\section*{Premises and conventions}

I want the smallest relative error with which a gas concentration can be read from the time-averaged number of adsorbed molecules, when the fluctuations come from adsorption and desorption alone. The system is a resonator whose coated surface offers $N$ sites to a vapour. I write $c$ for the number density of the vapour, $q$ for the equilibrium coverage, $t$ for the averaging time, and $\langle\cdot\rangle$ for a mean over repeated runs. My premises are these.

\begin{enumerate}
\item The $N$ sites are identical and independent. Each is either empty or holds one molecule.
\item The concentration $c$ is uniform and constant during the averaging, and adsorption does not deplete it.
\item An empty site fills at the rate $a=k_a c$, and an occupied site empties at the rate $k_d$. Both rates are independent of the earlier history of the site.
\item The surface has reached its stationary state before the averaging starts.
\item $N$, $k_a$ and $k_d$ are known, and the readout adds no noise of its own.
\end{enumerate}

For the readout I take a plate that moves rigidly on a spring of constant $\kappa$, so that a molecule counts equally at every site. With plate mass $M$, molecular mass $m$ and $n$ adsorbed molecules, the resonance frequency is
\begin{equation}
f=\frac{1}{2\pi}\sqrt{\frac{\kappa}{M+mn}} .
\end{equation}
I assume that $\kappa$ does not depend on $n$ and that the frequency follows the instantaneous load. To first order in $mn/M$, with $f_0$ the frequency of the bare plate,
\begin{equation}
f=f_0\left(1-\frac{mn}{2M}\right).
\label{eq:freq}
\end{equation}
This is linear in $n$, so the time-averaged frequency gives the time-averaged number
\begin{equation}
\bar n=\frac1t\int_0^t n(s)\,ds .
\end{equation}
The task is therefore to find the variance of $\bar n$ and convert it into a variance of concentration.

\section*{One site}

Let $x(s)$ be 1 when a chosen site is occupied and 0 when it is empty, and let $P(s)$ be the probability that $x(s)=1$. Gain comes from the empty state and loss from the occupied state, so
\begin{equation}
\frac{dP}{ds}=a(1-P)-k_dP=a-\lambda P,\qquad \lambda=a+k_d .
\label{eq:master}
\end{equation}
Setting the derivative to zero gives the Langmuir coverage
\begin{equation}
q=\frac{a}{a+k_d}=\frac{k_ac}{k_ac+k_d},\qquad 1-q=\frac{k_d}{\lambda}.
\label{eq:langmuir}
\end{equation}
Two forms of this will be needed repeatedly:
\begin{equation}
q\,k_d=(1-q)\,a,\qquad (1-q)\lambda=k_d .
\label{eq:balance}
\end{equation}
The first says that adsorption and desorption balance on average. The second links the relaxation rate $\lambda$ to the desorption rate.

Equation \eqref{eq:master} is linear with constant coefficients. Its solution from a starting value $P(0)$ is
\begin{equation}
P(s)=q+\left[P(0)-q\right]e^{-\lambda s}.
\end{equation}
If the site is known to be occupied at time zero, then $P(0)=1$ and the probability of finding it occupied at a later time $s$ is
\begin{equation}
P(1,s\,|\,1)=q+(1-q)e^{-\lambda s}.
\label{eq:cond}
\end{equation}

\section*{Correlation of the occupied number}

The product $x(0)x(s)$ equals 1 when the site is occupied at both times, and 0 otherwise. In the stationary state its mean is the probability $q$ of being occupied first, times the conditional probability \eqref{eq:cond}:
\begin{equation}
\langle x(0)x(s)\rangle=q^2+q(1-q)e^{-\lambda s}.
\end{equation}
Subtracting $\langle x\rangle^2=q^2$ leaves the covariance of one site. Covariances between different sites vanish because the sites are independent, so the $N$ single-site terms add. Stationarity makes the result depend on the time difference, and exchanging the two times does not change it. Hence
\begin{equation}
C(s)=\langle n(0)n(s)\rangle-\langle n\rangle^2
=Nq(1-q)e^{-\lambda|s|}.
\label{eq:corr}
\end{equation}
At $s=0$ this is the binomial variance $Nq(1-q)$. The correlation time is
\begin{equation}
\tau=\frac1\lambda=\frac{1-q}{k_d}.
\end{equation}

\section*{Variance of the time average}

The mean of $\bar n$ is $Nq$. Its variance is the covariance averaged over both times,
\begin{equation}
\mathrm{var}(\bar n)=\frac1{t^2}\int_0^t\!\!\int_0^t C(s_1-s_2)\,ds_1ds_2 .
\end{equation}
The integrand is symmetric in the two times, so I take twice the region $s_1>s_2$. For a fixed difference $s=s_1-s_2$, the earlier time runs over a length $t-s$. Thus
\begin{equation}
\mathrm{var}(\bar n)=\frac{2Nq(1-q)}{t^2}\int_0^t(t-s)e^{-\lambda s}\,ds .
\end{equation}
The two pieces of the integral are
\begin{align}
\int_0^t t\,e^{-\lambda s}ds&=\frac{t}{\lambda}\left(1-e^{-\lambda t}\right),\\
\int_0^t s\,e^{-\lambda s}ds&=\frac{1-e^{-\lambda t}}{\lambda^2}-\frac{t\,e^{-\lambda t}}{\lambda}.
\end{align}
On subtraction the terms in $t\,e^{-\lambda t}$ cancel, which leaves
\begin{equation}
\mathrm{var}(\bar n)=\frac{2Nq(1-q)}{\lambda t}\,B(\lambda t),\qquad
B(y)=1-\frac{1-e^{-y}}{y}.
\label{eq:finite}
\end{equation}

For every $y>0$ the numerator $1-e^{-y}$ lies between 0 and 1, and therefore
\begin{equation}
1-\frac1y<B(y)<1 .
\label{eq:bounds}
\end{equation}
So $B$ tends to 1 when the averaging time is long compared with $\tau$. In that limit, with $1/\lambda=(1-q)/k_d$,
\begin{equation}
\mathrm{var}(\bar n)\simeq\frac{2Nq(1-q)}{\lambda t}
=\frac{2Nq(1-q)^2}{k_dt}.
\label{eq:long}
\end{equation}
The sign $\simeq$ means here that the ratio of the two sides tends to 1 as $\lambda t\to\infty$.

\section*{From number to concentration}

I differentiate the Langmuir coverage \eqref{eq:langmuir} with respect to $c$:
\begin{equation}
\frac{dq}{dc}=\frac{k_a(k_ac+k_d)-k_ac\,k_a}{(k_ac+k_d)^2}
=\frac{k_ak_d}{\lambda^2}=\frac{q(1-q)}{c}.
\label{eq:slope}
\end{equation}
The last step uses $q=k_ac/\lambda$ and $1-q=k_d/\lambda$.

To turn a reading into a concentration near a working point $c_0$, I use the linear estimator
\begin{equation}
\hat c=c_0+\frac{\bar n-Nq(c_0)}{N\,q'(c_0)},
\label{eq:estimator}
\end{equation}
where the prime denotes $d/dc$. Its mean equals $c_0$ when the concentration is $c_0$, and its mean follows a small change of concentration with unit slope. I call an estimator with these two properties locally unbiased. From here on, $c$ denotes the working point and $\mathrm{var}(c)$ denotes the variance of $\hat c$ there.

The linear form is chosen for a reason. Inverting the Langmuir law directly would give $\hat c=(k_d/k_a)\,\bar n/(N-\bar n)$. With nonzero probability all sites are occupied at the start and stay so throughout $t$. Then $\bar n=N$ and the inverse diverges, so it has no finite variance. Its slope at $\bar n=Nq$ is nevertheless $1/(Nq')$, so its first-order response to a fluctuation is the same as that of \eqref{eq:estimator}.

Dividing \eqref{eq:finite} by the square of the slope gives
\begin{equation}
\frac{\mathrm{var}(c)}{c^2}
=\frac{\mathrm{var}(\bar n)}{\left[Nq(1-q)\right]^2}
=\frac{2\,B(\lambda t)}{Nq(1-q)\lambda t}.
\end{equation}
By \eqref{eq:balance}, $(1-q)\lambda=k_d$, so
\begin{equation}
\frac{\mathrm{var}(c)}{c^2}=\frac{2}{N k_d q t}\,B(\lambda t).
\label{eq:resultfinite}
\end{equation}
For long averaging this becomes
\begin{equation}
\boxed{\;\frac{\mathrm{var}(c)}{c^2}\simeq\frac{2}{N k_d q t}\qquad(\lambda t\to\infty)\;}
\label{eq:result}
\end{equation}
One factor $(1-q)^2$ in the variance of the number has cancelled against the same factor in the squared slope. Near saturation the occupied number fluctuates less, but it also responds less to concentration.

\section*{The denominator is a number of events}

At any instant there are on average $N(1-q)$ empty sites, and each fills at the rate $a$. The mean number of adsorption events during $t$ is therefore
\begin{equation}
\langle A\rangle=N(1-q)\,a\,t=Nq\,k_d\,t,
\label{eq:events}
\end{equation}
where the second form is the balance \eqref{eq:balance}. The result can now be written
\begin{equation}
\frac{\mathrm{var}(c)}{c^2}\simeq\frac{2}{\langle A\rangle}.
\label{eq:count}
\end{equation}
The same quantity in terms of the two rates follows from $q=a/(a+k_d)$:
\begin{equation}
\frac{\mathrm{var}(c)}{c^2}\simeq\frac{2}{Nt}\left(\frac1a+\frac1{k_d}\right).
\label{eq:rates}
\end{equation}
The bracket is the mean duration of one cycle, an empty wait followed by an occupied stay. At fixed $a$, faster desorption lowers the error towards the value $2/(Nat)$. At fixed $k_d$, a larger adsorption rate lowers it towards $2/(Nk_dt)$. The slower of the two processes contributes the larger term.

\section*{Where the factor 2 comes from}

A Poisson count with mean $\langle A\rangle$ has relative variance $1/\langle A\rangle$, so I want to locate the extra factor. I follow one site through its cycles. Let cycle $j$ consist of an occupied stay $U_j$ and the empty wait $V_j$ that follows. By premise 3 these times are independent and exponentially distributed, with means $1/k_d$ and $1/a$.

The excess of occupied time over its mean splits as
\begin{equation}
\int_0^t(x-q)\,ds=(1-q)\,T_{\rm occ}-q\,T_{\rm emp},
\end{equation}
where $T_{\rm occ}$ and $T_{\rm emp}$ are the total occupied and empty times. One cycle contributes
\begin{equation}
Z_j=(1-q)U_j-qV_j .
\end{equation}
Its mean is $(1-q)/k_d-q/a=1/\lambda-1/\lambda=0$. The variance of an exponential time is the square of its mean, and so
\begin{equation}
\mathrm{var}(Z_j)=\frac{(1-q)^2}{k_d^2}+\frac{q^2}{a^2}
=\frac1{\lambda^2}+\frac1{\lambda^2}=\frac2{\lambda^2}.
\label{eq:cycle}
\end{equation}
The occupied stays and the empty waits contribute equally, at every coverage.

The number of cycles begun within $t$ is itself random, with mean $qk_dt$. Whether cycle $j$ is the last one begun within $t$ is decided by the first adsorption time and the cycles up to $j$, so this number is a stopping time. Wald's second identity then applies to the independent, zero-mean terms $Z_j$: the variance of their sum is the mean number of terms times $\mathrm{var}(Z_j)$. The incomplete cycles at the two ends add a correction whose second moment stays bounded as $t$ grows, while the variance of the sum grows in proportion to $t$. Dividing by $t^2$ and adding $N$ sites gives
\begin{equation}
\mathrm{var}(\bar n)\simeq\frac{N}{t^2}\,qk_dt\,\frac{2}{\lambda^2}
=\frac{2Nq(1-q)}{\lambda t},
\end{equation}
which agrees with \eqref{eq:long} without use of the correlation function. One half of the variance stems from the empty waits, whose mean $1/a$ depends on $c$. The other half stems from the occupied stays, whose distribution does not depend on $c$.

\section*{What a record of every event would give}

The last remark suggests that the occupied stays add noise without adding information. To test this, suppose that each adsorption and desorption is resolved in time. Given the starting state, the probability density of the record is a product of event rates and of the probability that nothing else happened. With $A$ the observed number of adsorptions and
\begin{equation}
E=\int_0^t\left[N-n(s)\right]ds
\end{equation}
the total empty time summed over sites, the part of its logarithm that depends on $c$ is
\begin{equation}
\ln L=A\ln c-k_ac\,E+\text{const}.
\end{equation}
The derivatives are
\begin{equation}
\frac{\partial\ln L}{\partial c}=\frac Ac-k_aE,\qquad
-\frac{\partial^2\ln L}{\partial c^2}=\frac{A}{c^2}.
\end{equation}
The mean of the second expression is the Fisher information $\langle A\rangle/c^2$, which also equals the variance of the first expression. The starting state carries information as well. It is binomial with coverage $q(c)$, which contributes
\begin{equation}
\frac{N}{q(1-q)}\left(\frac{dq}{dc}\right)^2=\frac{Nq(1-q)}{c^2}.
\end{equation}
The Cramér--Rao inequality for locally unbiased estimators therefore reads
\begin{equation}
\frac{\mathrm{var}(c)}{c^2}\ge\frac{1}{\langle A\rangle+Nq(1-q)} .
\label{eq:cr}
\end{equation}
The ratio of the second term to the first is $(1-q)/(k_dt)=1/(\lambda t)$, which tends to 0 for long averaging. The bound then approaches $1/\langle A\rangle$.

This value can be reached. The estimator
\begin{equation}
\hat c=c_0+\frac{c_0^2}{\langle A\rangle}\left(\frac{A}{c_0}-k_aE\right),
\end{equation}
with $\langle A\rangle$ evaluated at $c_0$, is locally unbiased and has relative variance $1/\langle A\rangle$ there, because the bracket has variance $\langle A\rangle/c_0^2$. Equation \eqref{eq:count} is thus the limit for a readout that keeps the average occupied number. A readout that resolves the events halves the variance in the long-time limit.

\section*{Numerical illustration: water vapour on a silica-coated nanoresonator}

I model the coating as a square patch of side 1000 nm on the rigid plate, with an assumed density of 2 equivalent sites per nm$^2$. The patch then has $N=$ 2.00 × 10⁶ sites. The vapour is treated as an ideal gas at 300 K with a partial pressure of 100 Pa, so its number density is
\begin{equation}
c=\frac{p}{k_BT},
\end{equation}
which gives 2.41 × 10²² m$^{-3}$. I assume an adsorption constant $k_a$ of 2 × 10⁻²⁰ m$^3$\,s$^{-1}$ and a desorption rate $k_d$ of 1000 s$^{-1}$. The numbers below belong to this model.

The steps are as follows.
\begin{itemize}
\item The adsorption rate per empty site is $a=k_ac=$ 483 s$^{-1}$.
\item The coverage from \eqref{eq:langmuir} is $q=$ 0.326, and the correlation time is $\tau=$ 0.674 ms.
\item I average for 1 s. Equation \eqref{eq:events} gives a mean of 6.51 × 10⁸ adsorption events.
\item Equation \eqref{eq:count} gives a relative standard deviation of concentration of 5.54 × 10⁻⁵.
\item At fixed temperature $c$ is proportional to $p$, so this corresponds to 5.54 mPa of partial pressure.
\end{itemize}

The finite-time factor in \eqref{eq:resultfinite} lowers the standard deviation by a fraction 3.4 × 10⁻⁴, so the long-time form serves here.

How long must the averaging last before the long-time form holds and a record of every event could do better? The plot shows the relative standard deviation of concentration against $t$, with the patch, the rate constants, the temperature of 300 K and the partial pressure of 100 Pa held fixed. Well below $\tau$ the full result levels off at the bound from \eqref{eq:cr} while the long-time form overestimates the error; well above $\tau$ the full result joins the long-time form and lies a factor $\sqrt2$ above the bound.

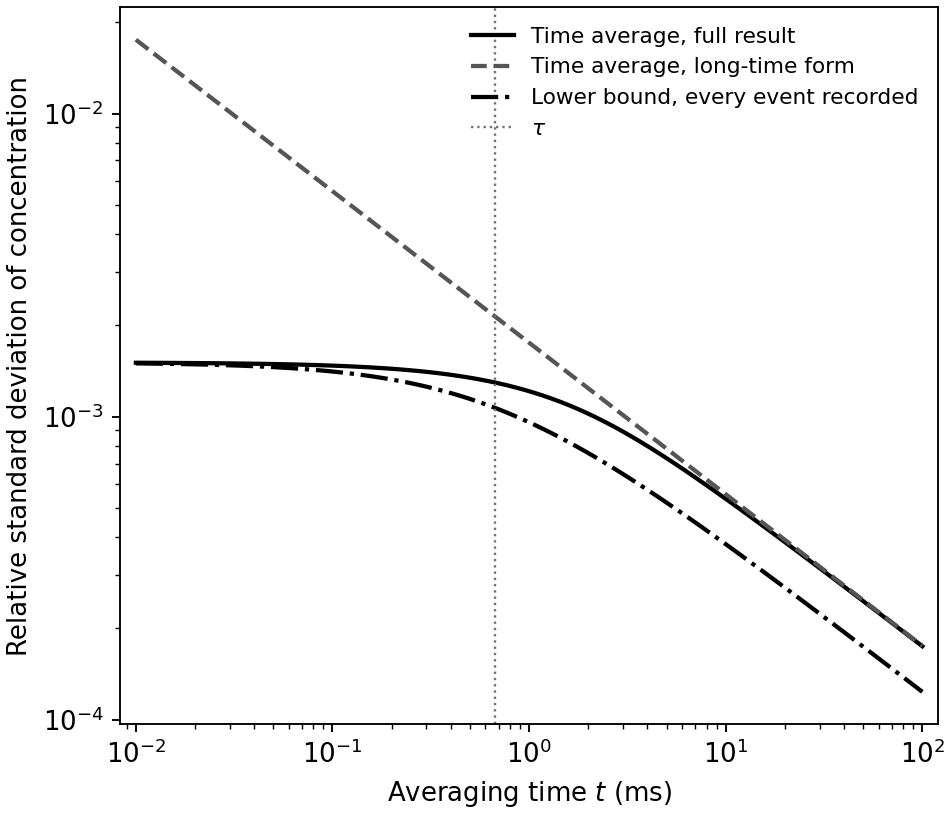

For the frequency signal I take a molecular mass of 18.015 amu and an assumed plate mass of 10⁻¹⁵ kg. The mean load ratio $mNq/M$ is 1.95 × 10⁻⁵, the small quantity in which \eqref{eq:freq} was expanded. By \eqref{eq:long} the averaged number of adsorbed molecules has a standard deviation of 24.3, on a mean of 6.51 × 10⁵. By \eqref{eq:freq} this appears as a fractional frequency fluctuation of 3.64 × 10⁻¹⁰. In this model, that frequency fluctuation corresponds to the relative concentration error of 5.54 × 10⁻⁵ set by adsorption and desorption.